\section*{Reach of hydrogen radicals into a flip chip gap: a wrong attempt and its repair}

My first attempt below is wrong: it counts the loss of atoms at one wall of a gap that has two.

\subsection*{Premises}

I model the space between die and substrate as a slit of height $H$, uniform along its edge, with $x$ running inward from the mouth. Copper pillars set the height; their side walls are left out of the model. The gas is at rest at temperature $T$ and pressure $p$. Dilute hydrogen atoms of mass $m$ have a steady density $n(x)$, held at $n_0$ at the mouth, and neither form nor recombine in the gas. Each wall removes an incident atom with the same constant probability $\gamma\ll1$ and returns the others diffusely.

I take the density as uniform across the gap, the velocities as Maxwellian to leading order, and the decay along $x$ as slow on the scales of $H$ and of the gas mean free path $\ell$. The flux striking a wall and the flux along the slit are then
\begin{equation}
\Gamma=\frac{nv}{4},\qquad J=-D\frac{dn}{dx},\qquad v=\sqrt{\frac{8k_BT}{\pi m}},
\label{eq:flux}
\end{equation}
where $v$ is the mean thermal speed and $D$ is the diffusion coefficient along the slit, averaged over its height. All balances are per unit length of edge.

\subsection*{The wrong attempt}

A slice of thickness $dx$ gains $DHn''\,dx$ atoms per unit time by diffusion. I picture them landing on the substrate beneath the slice, of area $dx$, and write
\begin{equation}
DH\,n''=\frac{\gamma v}{4}\,n\qquad\mbox{(wrong)}.
\label{eq:bad}
\end{equation}
The bounded solution in a semi-infinite gap is
\begin{equation}
n=n_0e^{-x/\lambda_w},\qquad \lambda_w=\sqrt{\frac{4DH}{\gamma v}}\qquad\mbox{(wrong)}.
\label{eq:badlength}
\end{equation}
This length has the right dimension and diverges as $\gamma\to0$, so neither check exposes the fault.

\subsection*{The symptom}

In a steady state the walls must remove as many atoms as enter. My profile admits
\begin{equation}
Q_{\rm in}=HJ(0)=\frac{DHn_0}{\lambda_w}.
\end{equation}
Die and substrate face the same gas, so by (\ref{eq:flux}) they remove
\begin{equation}
Q_{\rm lost}=2\int_0^\infty\frac{\gamma v}{4}\,n\,dx=\frac{\gamma v n_0\lambda_w}{2}.
\end{equation}
The ratio is
\begin{equation}
\frac{Q_{\rm lost}}{Q_{\rm in}}=\frac{\gamma v\lambda_w^2}{2DH}=2.
\label{eq:audit}
\end{equation}
My walls consume twice as many atoms as the mouth supplies, whatever the values of $D$, $H$ and $\gamma$.

\subsection*{The faulty line}

The fault is in (\ref{eq:bad}). Its left side feeds the whole height of the slice, while its right side drains through the floor and omits the ceiling. By symmetry no net flux crosses the midplane, so one wall belongs with the height $H/2$. I paired it with $H$, which describes a gap with one inert wall.

\subsection*{The mended derivation}

With both surfaces counted, the balance reads
\begin{equation}
DH\,n''=\frac{\gamma v}{4}\,n+\frac{\gamma v}{4}\,n=\frac{\gamma v}{2}\,n,
\label{eq:good}
\end{equation}
and its bounded solution is
\begin{equation}
n=n_0e^{-x/\lambda},\qquad \lambda=\sqrt{\frac{2DH}{\gamma v}}.
\label{eq:length}
\end{equation}
Putting $\lambda$ in place of $\lambda_w$ in (\ref{eq:audit}) gives 1, so the atoms balance. For a long die of width $2L$, with density $n_0$ at both edges, (\ref{eq:good}) gives
\begin{equation}
\frac{n(x)}{n_0}=\frac{\cosh[(L-x)/\lambda]}{\cosh(L/\lambda)},\qquad \frac{n(L)}{n_0}=\frac{1}{\cosh(L/\lambda)}.
\label{eq:die}
\end{equation}

\subsection*{Size of the error}

I take $H=20\,\mu$m, $p=0.5$~mbar, $T=400$~K, $m=1.008$~amu and $L=10$~mm. I assume $\gamma=0.0001$ and a speed-independent free path $\ell=k_BT/(p\sigma)$, with an assumed cross section $\sigma=0.3$~nm$^2$ for isotropic scattering. The results belong to this model.

These inputs give $v=2.90$~km/s and $\ell=0.368$~mm. Since $\ell$ is 18 times the gap height, $D$ must include wall collisions. I obtain it from the Green--Kubo relation, as the time integral of the autocorrelation of the $x$ velocity, at leading order in $\gamma$. Each gas or wall collision erases that correlation, so $D$ is $v$ times the mean product of the remaining flight length and the squared direction cosine along $x$.

An atom approaching a wall from distance $z$, with direction cosine $\mu$ to its normal, flies a further $\ell(1-e^{-z/(\ell\mu)})$ on average. Its squared direction cosine along $x$ averages over azimuth to $(1-\mu^2)/2$. Averaging uniformly over $0<z<H$ and $0<\mu<1$ yields
\begin{equation}
D=\frac{v\ell}{2}\int_0^1(1-\mu^2)\left[1-\frac{\ell\mu}{H}\left(1-e^{-H/(\ell\mu)}\right)\right]d\mu .
\label{eq:D}
\end{equation}
This tends to $v\ell/3$ for $H\gg\ell$; in my gap it gives $D=489$~cm$^2$/s. I use this $D$ in both (\ref{eq:badlength}) and (\ref{eq:length}), and each length in (\ref{eq:die}):

\begin{center}
\begin{tabular}{lcc}
 & One wall (wrong) & Two walls \\
\hline
Decay length (mm) & 3.67 & 2.60 \\
Depth to $n_0/10$, semi-infinite gap (mm) & 8.45 & 5.98 \\
Density at die centre, $n(L)/n_0$ & 0.131 & 0.0425 \\
\end{tabular}
\end{center}

The mended length is 7.1 mean free paths and 130 gap heights, consistent with the premise of slow decay. The ratio $\lambda_w/\lambda=\sqrt2$ is independent of the assumed parameters: I had overstated the reach by 41\%. At the die centre I had overstated the density by a factor of 3.08. Since the steady flux onto a wall is proportional to $n$, delivering a given dose of atoms there takes 3.08 times as long as my wrong attempt predicted.

Where under the die does the omitted wall matter most? The figure shows the profile (\ref{eq:die}) on a logarithmic scale across a die of width $2L=20$~mm, once with the mended $\lambda=2.60$~mm and once with the wrong $\lambda_w=3.67$~mm, both for $H=20\,\mu$m and the assumed $\gamma=0.0001$. The curves agree at the two edges, where the density is held at $n_0$, and their ratio grows inward to its largest value at the centre, where my wrong attempt leaves $0.131\,n_0$ and the mended derivation only $0.0425\,n_0$.

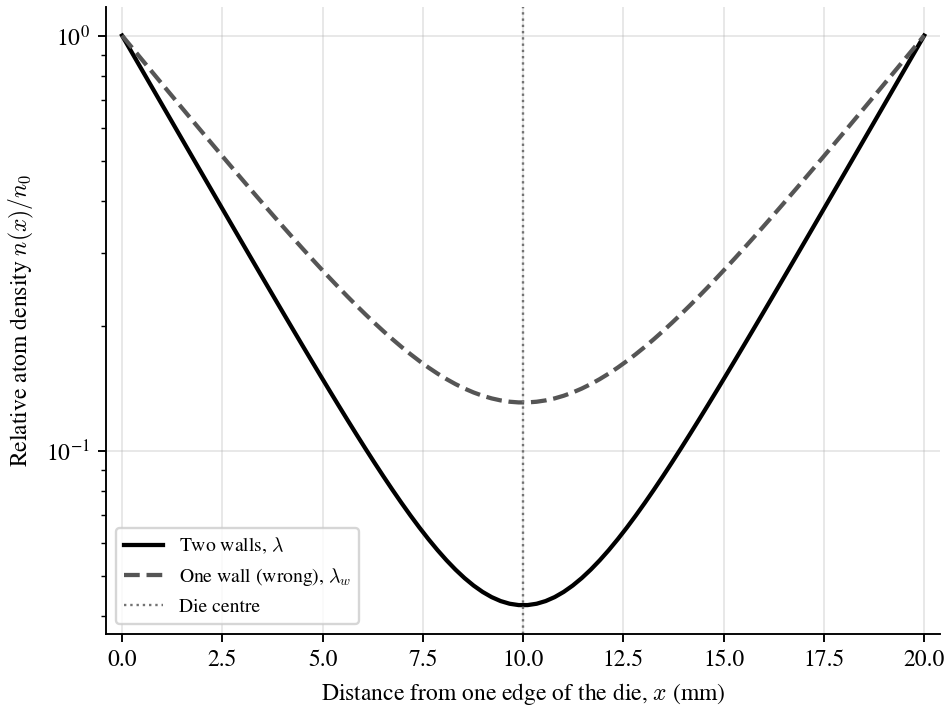

